# Improved estimators for the impurity self-energy from the equations of motion

## 1. Model and conventions

I derive several formulas for the self-energy of an Anderson impurity that agree when fed with the true correlation functions, and then work out how each passes on an error in its input. I set $\hbar=k_B=1$, measure energies from the chemical potential, and write $H=H_0+H_{\rm int}$ with

$$
\begin{aligned}
H_0&=\sum_\sigma \epsilon_d\,n_\sigma+\sum_{k\sigma}\epsilon_k\,c^\dagger_{k\sigma}c_{k\sigma}+\sum_{k\sigma}V_k\left(d^\dagger_\sigma c_{k\sigma}+c^\dagger_{k\sigma}d_\sigma\right),\\
H_{\rm int}&=U\,(n_\uparrow-\nu)(n_\downarrow-\nu).
\end{aligned}\tag{1}
$$

Here $d_\sigma$ annihilates an electron on the impurity, $n_\sigma=d^\dagger_\sigma d_\sigma$, and $c_{k\sigma}$ annihilates an electron in the bath. The constant $\nu$ fixes how the one-body energy is divided between $H_0$ and $H_{\rm int}$: $\nu=0$ gives $Un_\uparrow n_\downarrow$, and $\nu=1/2$ gives the particle-hole symmetric form. Since $H$ conserves the number of electrons of each spin, I fix one spin, drop its index, and write $\bar n$ for the impurity occupation of the opposite spin.

All parameters are real. The matrix of $H$ in the occupation basis is then real, and I choose real eigenvectors $|a\rangle$, with energies $E_a$ and thermal probabilities $p_a\propto e^{-\beta E_a}$. I work with a finite bath, so that all sums are finite. For a continuous bath, and for zero temperature, I assume that the correlation functions converge in the corresponding limit, which carries the identities over.

For two operators $X$ and $Y$ that are odd in the fermion operators, and for ${\rm Im}\,z>0$, I define

$$
\langle\langle X;Y\rangle\rangle_z=-i\int_0^\infty dt\,e^{izt}\,\langle\{X(t),Y\}\rangle=\sum_{ab}(p_a+p_b)\,\frac{X_{ab}\,Y_{ba}}{z-(E_b-E_a)}.\tag{2}
$$

The second form follows by inserting eigenstates and integrating over $t$. The retarded function is the boundary value at $z=\omega+i0$. The Matsubara function is the value at $z=i\omega_n$, with $\omega_n=(2n+1)\pi/\beta$ and $n\ge0$.

## 2. Two equations of motion

In each term of (2) I use

$$
\frac{z}{z-(E_b-E_a)}=1+\frac{E_b-E_a}{z-(E_b-E_a)}.
$$

The terms with the 1 sum to $\langle\{X,Y\}\rangle$. The energy difference in the other terms can be absorbed into either matrix element, because $[X,H]_{ab}=(E_b-E_a)X_{ab}$ and $[H,Y]_{ba}=(E_b-E_a)Y_{ba}$. This gives one equation of motion for each operator:

$$
z\langle\langle X;Y\rangle\rangle=\langle\{X,Y\}\rangle+\langle\langle [X,H];Y\rangle\rangle,\tag{3a}
$$

$$
z\langle\langle X;Y\rangle\rangle=\langle\{X,Y\}\rangle+\langle\langle X;[H,Y]\rangle\rangle.\tag{3b}
$$

The interaction enters these equations through the operator $q$ and through its anticommutator with $d^\dagger$, whose mean value is the Hartree self-energy:

$$
q=[d,H_{\rm int}]=U(\bar n-\nu)\,d,\qquad \Sigma_H=\langle\{q,d^\dagger\}\rangle=U(\langle\bar n\rangle-\nu).\tag{4}
$$

I used here that $\bar n$ commutes with $d$ and $d^\dagger$. The commutators with the full Hamiltonian are

$$
[d,H]=\epsilon_d\,d+\sum_kV_k\,c_k+q,\qquad [c_k,H]=\epsilon_k\,c_k+V_k\,d,
$$

and their adjoints give $[H,d^\dagger]$ and $[H,c_k^\dagger]$, with $q^\dagger=[H_{\rm int},d^\dagger]$. I need three correlators:

$$
G=\langle\langle d;d^\dagger\rangle\rangle,\qquad F=\langle\langle q;d^\dagger\rangle\rangle,\qquad I=\langle\langle q;q^\dagger\rangle\rangle.\tag{5}
$$

The fourth combination, $\langle\langle d;q^\dagger\rangle\rangle$, equals $F$, since both have the real numerators $q_{ab}d_{ab}$ in (2).

## 3. First step: the ratio F/G

Equation (3a) with $Y=d^\dagger$, first for $X=d$ and then for $X=c_k$, gives

$$
(z-\epsilon_d)\,G=1+\sum_kV_k\langle\langle c_k;d^\dagger\rangle\rangle+F,\qquad (z-\epsilon_k)\langle\langle c_k;d^\dagger\rangle\rangle=V_k\,G.
$$

I insert the second relation into the first. With the hybridisation function and the noninteracting Green function,

$$
\Delta(z)=\sum_k\frac{V_k^2}{z-\epsilon_k},\qquad G_0(z)=\frac{1}{z-\epsilon_d-\Delta(z)},\tag{6}
$$

the result is

$$
G_0^{-1}G=1+F.\tag{7}
$$

The self-energy is defined by the Dyson equation, $\Sigma=G_0^{-1}-G^{-1}$. The inverse exists in the upper half plane: the numerators of $G$ in (2) are non-negative and sum to 1, so ${\rm Im}\,G<0$ there. Dividing (7) by $G$ gives

$$
\boxed{\Sigma=F/G.}\tag{8}
$$

## 4. Second step: the symmetric form

Next I apply (3b) with $X=q$, first for $Y=d^\dagger$ and then for $Y=c_k^\dagger$:

$$
(z-\epsilon_d)\,F=\Sigma_H+\sum_kV_k\langle\langle q;c_k^\dagger\rangle\rangle+I,\qquad (z-\epsilon_k)\langle\langle q;c_k^\dagger\rangle\rangle=V_k\,F.
$$

The second relation has no constant term, because $q$ is odd in the impurity operators and contains no bath operator, so that $\{q,c_k^\dagger\}=0$. Eliminating the bath produces the same $\Delta$ as before, and

$$
G_0^{-1}F=\Sigma_H+I.\tag{9}
$$

I draw two consequences from (9). Inserting $F=(\Sigma_H+I)G_0$ into (7) gives

$$
\boxed{G=G_0+G_0\,(\Sigma_H+I)\,G_0,}\tag{10}
$$

which identifies $\Sigma_H+I$ as the T matrix of the interaction. Inserting instead $G_0^{-1}=G^{-1}+\Sigma$ into (9) gives $F/G+\Sigma F=\Sigma_H+I$. By (8) the first term on the left is $\Sigma$ and the second is $FG^{-1}F$, so

$$
\boxed{\Sigma=\Sigma_H+I-F\,G^{-1}F.}\tag{11}
$$

Neither (8) nor (11) contains $G_0$. Solved for the two higher correlators, they read $F=\Sigma G$ and $I=\Sigma-\Sigma_H+\Sigma^2G$.

## 5. Four estimators and their errors

Suppose that a solver returns $\tilde G=G+\delta G$, $\tilde F=F+\delta F$ and $\tilde I=I+\delta I$. I take $G_0$ and the real constant $\Sigma_H$ as known without error. The Dyson equation and the identities (8), (10) and (11) then define four estimators:

$$
\begin{aligned}
\Sigma^{D}&=G_0^{-1}-\tilde G^{-1}, &\qquad \Sigma^{FG}&=\tilde F/\tilde G,\\
\Sigma^{T}&=G_0^{-1}-\left[G_0+G_0(\Sigma_H+\tilde I)G_0\right]^{-1}, &\qquad \Sigma^{IFG}&=\Sigma_H+\tilde I-\tilde F^2/\tilde G.
\end{aligned}\tag{12}
$$

I compute their errors without expanding in the input errors. For Dyson inversion the error is $1/G-1/\tilde G$, that is,

$$
\Sigma^{D}-\Sigma=\frac{\delta G}{G\,\tilde G}.\tag{13a}
$$

For the ratio I define $\eta=\delta F-\Sigma\,\delta G$. Since $F=\Sigma G$, I have $\tilde F=\Sigma\tilde G+\eta$, and therefore

$$
\Sigma^{FG}-\Sigma=\frac{\eta}{\tilde G}.\tag{13b}
$$

The estimator $\Sigma^T$ is Dyson inversion of a rebuilt Green function, which by (10) equals $G+G_0^2\,\delta I$. Replacing $\delta G$ by $G_0^2\,\delta I$ in (13a) gives

$$
\Sigma^{T}-\Sigma=\left(\frac{G_0}{G}\right)^2\frac{\delta I}{1+G_0^2\,\delta I/G}.\tag{13c}
$$

For the symmetric form I expand the square, $\tilde F^2/\tilde G=\Sigma^2\tilde G+2\Sigma\eta+\eta^2/\tilde G$, and subtract it from $\Sigma_H+\tilde I=\Sigma+\Sigma^2G+\delta I$. The terms $\Sigma^2G$ cancel, which leaves

$$
\Sigma^{IFG}-\Sigma=\delta I-2\Sigma\,\delta F+\Sigma^2\,\delta G-\frac{\eta^2}{\tilde G}.\tag{13d}
$$

At first order in the input errors, (13a) contains the factor $1/G$ twice and (13b) contains it once. In (13c) each factor $1/G$ is paired with a factor $G_0$. In (13d) the factor $1/G$ first appears at second order.

## 6. White noise on the Matsubara axis

By white noise I mean that at each $\omega_n$ the errors $\delta G$, $\delta F$ and $\delta I$ have zero mean, are mutually uncorrelated, and have mean squared moduli $s_G^2$, $s_F^2$ and $s_I^2$ that do not depend on $n$.

Equation (2) shows that $z\langle\langle X;Y\rangle\rangle\to\langle\{X,Y\}\rangle$ as $z=i\omega_n\to i\infty$. I assume that $\Delta(i\omega_n)$ stays bounded in this limit, as it does for a finite bath. Then

$$
i\omega_nG\to1,\qquad i\omega_nG_0\to1,\qquad i\omega_nF\to\Sigma_H,\qquad \Sigma=F/G\to\Sigma_H.\tag{14}
$$

I keep the first-order terms of (13a) to (13d), insert (14), and add the mean squares of the uncorrelated contributions. The root-mean-square errors at large $\omega_n$ are

$$
\begin{aligned}
\delta\Sigma^{D}_{\rm rms}&\simeq s_G\,\omega_n^2,\\
\delta\Sigma^{FG}_{\rm rms}&\simeq\omega_n\sqrt{s_F^2+\Sigma_H^2s_G^2},\\
\delta\Sigma^{T}_{\rm rms}&\simeq s_I,\\
\delta\Sigma^{IFG}_{\rm rms}&\simeq\sqrt{s_I^2+4\Sigma_H^2s_F^2+\Sigma_H^4s_G^2}.
\end{aligned}\tag{15}
$$

Dyson inversion thus amplifies white noise as $\omega_n^2$, and the ratio $F/G$ amplifies it as $\omega_n$. When $G$ is rebuilt from (10), its noise $G_0^2\,\delta I$ falls as $\omega_n^{-2}$. This decay cancels the growth from the inversion, and the error of the self-energy stays bounded. The first-order error of the symmetric form is bounded as well.

The range of (15) follows from the terms I dropped. Replacing $\tilde G$ by $G$ requires $|\delta G|\ll|G|$, that is, $s_G\,\omega_n\ll1$; this condition applies to $\Sigma^D$, $\Sigma^{FG}$ and $\Sigma^{IFG}$. For $\Sigma^{IFG}$ the last term of (13d), of size $\omega_n|\eta|^2$, must also be small against the first-order terms. For $\Sigma^T$ the condition is $|G_0^2\,\delta I/G|\ll1$, that is, $s_I\ll\omega_n$, which sets no upper limit on the frequency.

## 7. Real frequencies: the sign of the imaginary part

I collect the correlators in a symmetric matrix and write (2) as a spectral integral:

$$
M(z)=\begin{pmatrix}G&F\\F&I\end{pmatrix}=\int d\epsilon\,\frac{A(\epsilon)}{z-\epsilon},\qquad A(\epsilon)=\sum_{ab}(p_a+p_b)\,u_{ab}\,u_{ab}^{\mathsf T}\,\delta(\epsilon-E_b+E_a).\tag{16}
$$

Here $u_{ab}=(d_{ab},q_{ab})^{\mathsf T}$ is a real vector, and I call the entries of the spectral matrix $A_G$, $A_F$ and $A_I$. Every term of the sum is positive semidefinite, and hence so is $A$.

I describe a numerical renormalization group (NRG) or matrix product state (MPS) solver by the following premise. It delivers approximate transitions, each with an energy, a non-negative weight and a real vector $u$. It broadens each transition with a smooth non-negative kernel that is the same for all entries, and it obtains $\tilde M$ from the resulting $\tilde A$ by the integral in (16). Then $\tilde A$ is real, symmetric and positive semidefinite, however large the errors of the transitions are, and ${\rm Im}\,\tilde M=-\pi\tilde A$ on the real axis. I consider frequencies at which $\tilde A_G>0$.

Let $r=\tilde F/\tilde G=\Sigma^{FG}$ and $v=(-r,1)^{\mathsf T}$. The first component of $\tilde Mv$ vanishes, and the second is $\tilde I-\tilde F^2/\tilde G$. Therefore $\Sigma^{IFG}=\Sigma_H+v^\dagger\tilde Mv$. The matrices ${\rm Re}\,\tilde M$ and $\tilde A$ are real and symmetric, so their expectation values in the complex vector $v$ are real. It follows that

$$
{\rm Im}\,\Sigma^{IFG}=-\pi\,v^\dagger\tilde A\,v\le0.\tag{17}
$$

The symmetric estimator therefore has the causal sign for every solver that meets the premise.

To see the size of (17), I put $\rho=\tilde A_F/\tilde A_G$ and complete the square:

$$
v^\dagger\tilde Av=\tilde A_G|r|^2-2\tilde A_F\,{\rm Re}\,r+\tilde A_I=\frac{\det\tilde A}{\tilde A_G}+\tilde A_G\,|r-\rho|^2.
$$

The number $y=\tilde F-\rho\,\tilde G$ is real, because the imaginary parts cancel by the definition of $\rho$, and $r-\rho=y/\tilde G$. With the abbreviation $\tilde\Gamma={\rm Im}(1/\tilde G)=\pi\tilde A_G/|\tilde G|^2$, which is positive, I obtain

$$
{\rm Im}\,\Sigma^{FG}=y\,\tilde\Gamma,\qquad {\rm Im}\,\Sigma^{IFG}=-\frac{\pi\det\tilde A}{\tilde A_G}-y^2\,\tilde\Gamma.\tag{18}
$$

The ratio estimator takes the sign of $y$. The symmetric estimator contains $y$ as a square.

## 8. The Fermi liquid at zero frequency

I now take zero temperature and a continuous bath with ${\rm Im}\,\Delta(0)=-\Gamma<0$. My Fermi-liquid premise is that $\Sigma(\omega)$ is continuous at $\omega=0$ with a real value $\Sigma_0$. Then ${\rm Im}[1/G(0)]=\Gamma$. The imaginary parts of $F=\Sigma G$ and $I=\Sigma-\Sigma_H+\Sigma^2G$ at $\omega=0$ give

$$
A(0)=A_G(0)\begin{pmatrix}1&\Sigma_0\\\Sigma_0&\Sigma_0^2\end{pmatrix},\qquad \det A(0)=0.\tag{19}
$$

I add one premise about the solver: $\tilde A(0)$ equals $A(0)$ up to a positive factor, while the errors at other energies are unrestricted. Then $\det\tilde A(0)=0$ and $\rho=\Sigma_0$. The number $y$ becomes the $\eta$ of section 5 at $\omega=0$, and (16) expresses it as a principal-value integral over the spectral errors $\delta A=\tilde A-A$:

$$
y=-\,\mathcal P\!\int d\epsilon\,\frac{\delta A_F(\epsilon)-\Sigma_0\,\delta A_G(\epsilon)}{\epsilon}.
$$

So $y$ is linear in the errors and collects them from all energies. The true value of ${\rm Im}\,\Sigma(0)$ is zero, whereas (12) and (18) give, with $\tilde\Gamma$ taken at $\omega=0$,

$$
{\rm Im}\,\Sigma^{D}(0)=\Gamma-\tilde\Gamma,\qquad {\rm Im}\,\Sigma^{FG}(0)=y\,\tilde\Gamma,\qquad {\rm Im}\,\Sigma^{IFG}(0)=-y^2\,\tilde\Gamma.\tag{20}
$$

The first two are of first order in the solver's errors and change sign when small errors are reversed. The third is of second order and is never positive. If the added premise fails and $\det\tilde A(0)>0$, the first term of ${\rm Im}\,\Sigma^{IFG}$ in (18) remains, and the sign statement (17) still holds. The real part of $\Sigma^{IFG}$ keeps the first-order error given by (13d).

## 9. Numerical illustration

I take a model dopant level in a semiconductor channel, tunnel-coupled to a metal contact, at zero temperature. Its parameters, the form of its self-energy and the error of the solver are all assumed, so the numbers below belong to this model.

**The reference functions.** I choose $\nu=1/2$, $\epsilon_d=0$ and a flat, infinitely wide band, $\Delta=-i\Gamma$. Particle-hole symmetry gives $\langle\bar n\rangle=1/2$ and $\Sigma_H=0$. Since $\{q,q^\dagger\}=U^2(\bar n-1/2)^2=U^2/4$, equation (11) requires $\Sigma\simeq U^2/(4z)$ at large $z$. I assume a form with this tail:

$$
\Sigma(z)=\frac{U^2}{4}\,\frac{z}{(z+i\Omega)^2}=-\frac{U^2}{4\Omega^2}\,z-i\,\frac{U^2}{2\Omega^3}\,z^2+O(z^3).\tag{21}
$$

It is analytic in the upper half plane. Its imaginary part is negative there, because $U^2/(4\Sigma)=z+2i\Omega-\Omega^2/z$ has a positive imaginary part. The expansion describes a Fermi liquid with $\Sigma_0=0$ and quasiparticle weight $Z=[1+U^2/(4\Omega^2)]^{-1}$.

The reference correlators are $G=1/(z+i\Gamma-\Sigma)$, $F=\Sigma G$ and $I=\Sigma+\Sigma^2G$. Writing $\gamma=-{\rm Im}\,\Sigma(\omega)\ge0$ and applying (18) to these functions, I find $\pi\det A/A_G=\gamma-\gamma^2/(\Gamma+\gamma)=\gamma\Gamma/(\Gamma+\gamma)\ge0$. Their spectral matrix is therefore positive semidefinite.

**The error of the solver.** I model the output of the NRG or MPS solver as a spectrum in which weight has been moved from high to low energies:

$$
\tilde A(\epsilon)=w(\epsilon)A(\epsilon),\qquad w(\epsilon)=1+\kappa\,[h(\epsilon)-\bar h],\qquad h(\epsilon)=\frac{L^2}{L^2+\epsilon^2}.\tag{22}
$$

The choice $\bar h=\int d\epsilon\,hA_G=-L\,{\rm Im}\,G(iL)$ keeps $\tilde A_G$ normalised. For $0<\kappa<1$ the factor $w$ is positive. Hence $\tilde A$ is positive semidefinite and proportional to $A$ at $\epsilon=0$, as sections 7 and 8 require.

To carry out the integral in (16) I use the partial fractions

$$
\frac{h(\epsilon)}{z-\epsilon}=h(z)\left[\frac{1}{z-\epsilon}+\frac{z+\epsilon}{L^2+\epsilon^2}\right].
$$

By (16) at $z=iL$, the integral of $\epsilon A/(L^2+\epsilon^2)$ is $-{\rm Re}\,M(iL)$, and that of $A/(L^2+\epsilon^2)$ is $-{\rm Im}\,M(iL)/L$. Thus

$$
\tilde M(z)=(1-\kappa\bar h)\,M(z)+\kappa\,h(z)\left[M(z)-{\rm Re}\,M(iL)-\frac{z}{L}\,{\rm Im}\,M(iL)\right].\tag{23}
$$

From (21), $\Sigma(iL)=-i\lambda$ with $\lambda=U^2L/[4(L+\Omega)^2]$. It follows that $G(iL)$ and $I(iL)$ are imaginary and that $F(iL)=-f$ is real, where

$$
f=\frac{\lambda}{L+\Gamma+\lambda},\qquad \bar h=\frac{L}{L+\Gamma+\lambda}.
$$

At zero frequency the reference values are $G=-i/\Gamma$ and $F=I=0$. With $w_0=1+\kappa(1-\bar h)$, equation (23) gives $\tilde G(0)=-iw_0/\Gamma$, $\tilde F(0)=\kappa f$ and $\tilde I(0)=0$. Hence $y=\kappa f$ and $\tilde\Gamma=\Gamma/w_0$, and (20) becomes

$$
{\rm Im}\,\Sigma^{D}(0)=\frac{\kappa(1-\bar h)\,\Gamma}{w_0},\qquad {\rm Im}\,\Sigma^{FG}(0)=\frac{\kappa f\,\Gamma}{w_0},\qquad {\rm Im}\,\Sigma^{IFG}(0)=-\frac{\kappa^2f^2\,\Gamma}{w_0}.\tag{24}
$$

In this symmetric model $\delta I(0)=0$, so by (13c) the estimator $\Sigma^T$ has no error at $\omega=0$.

**The numbers.** I assume $\Gamma$ = 3 meV, $U$ = 20 meV and $\Omega$ = 5 meV for the level, and $L$ = 10 meV and $\kappa$ = 0.05 for the solver. These give $Z$ = 0.200, $\bar h$ = 0.573 and $f$ = 0.255. The spectral function at the Fermi level is too large by the factor $w_0$ = 1.021. Inserting (23) into (12) gives the following imaginary parts of the self-energy, all in meV.

| $\omega$ (meV) | Reference (21) | $\Sigma^{D}$ | $\Sigma^{FG}$ | $\Sigma^{T}$ | $\Sigma^{IFG}$ |
|---|---|---|---|---|---|
| 0 | 0 | 0.0627 | 0.0374 | 0 | −4.77 × 10⁻⁴ |
| 0.05 | −0.00400 | 0.0588 | 0.0335 | −0.00391 | −0.00446 |
| 0.1 | −0.0160 | 0.0471 | 0.0217 | −0.0156 | −0.0164 |
| 0.3 | −0.143 | −0.0767 | −0.103 | −0.141 | −0.143 |

In the first three rows, Dyson inversion and the ratio $F/G$ give a positive imaginary part, which violates causality. The symmetric estimator is negative in every row, as (17) requires. Over the four rows, $\Sigma^D$ misses the reference by at least 0.0627 meV and $\Sigma^{FG}$ by at least 0.0374 meV, while $\Sigma^{IFG}$ misses it by at most 4.77 × 10⁻⁴ meV. At the Fermi level, going from $F/G$ to $\Sigma_H+I-FG^{-1}F$ restores the causal sign and reduces the magnitude of the spurious imaginary part by the factor $1/(\kappa f)$ = 78.5.

Inserting (23) into (12) at all frequencies up to 0.3 meV gives the curves of ${\rm Im}\,\Sigma(\omega)$ in the figure, for the same level and the same solver error, $L$ = 10 meV and $\kappa$ = 0.05. The estimators $\Sigma^D$ and $\Sigma^{FG}$ lie above the reference by nearly constant offsets, so they turn positive near the Fermi level, where the true imaginary part vanishes as $\omega^2$. On this scale $\Sigma^T$ and $\Sigma^{IFG}$ can hardly be told from the reference.

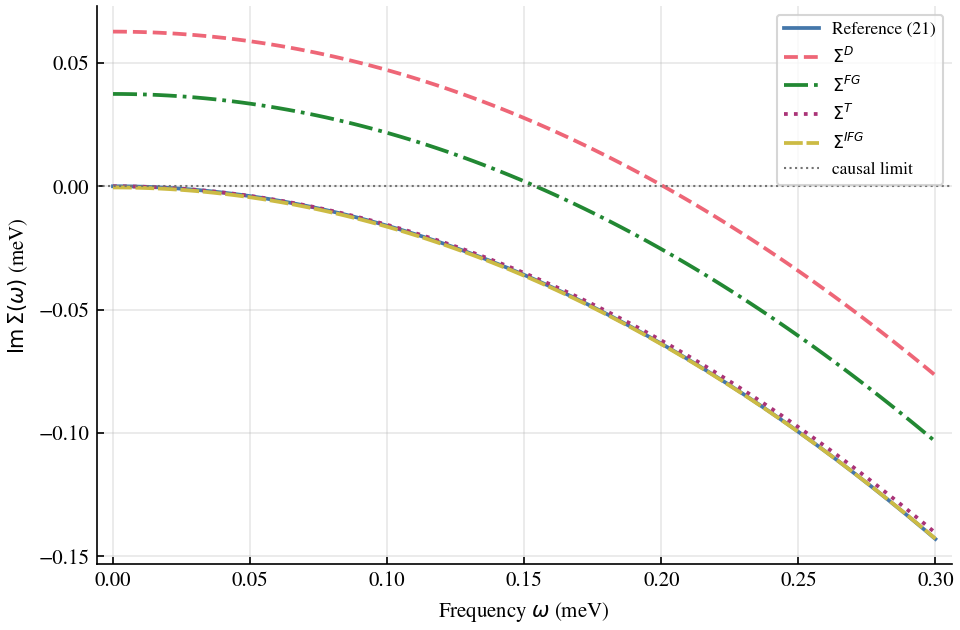

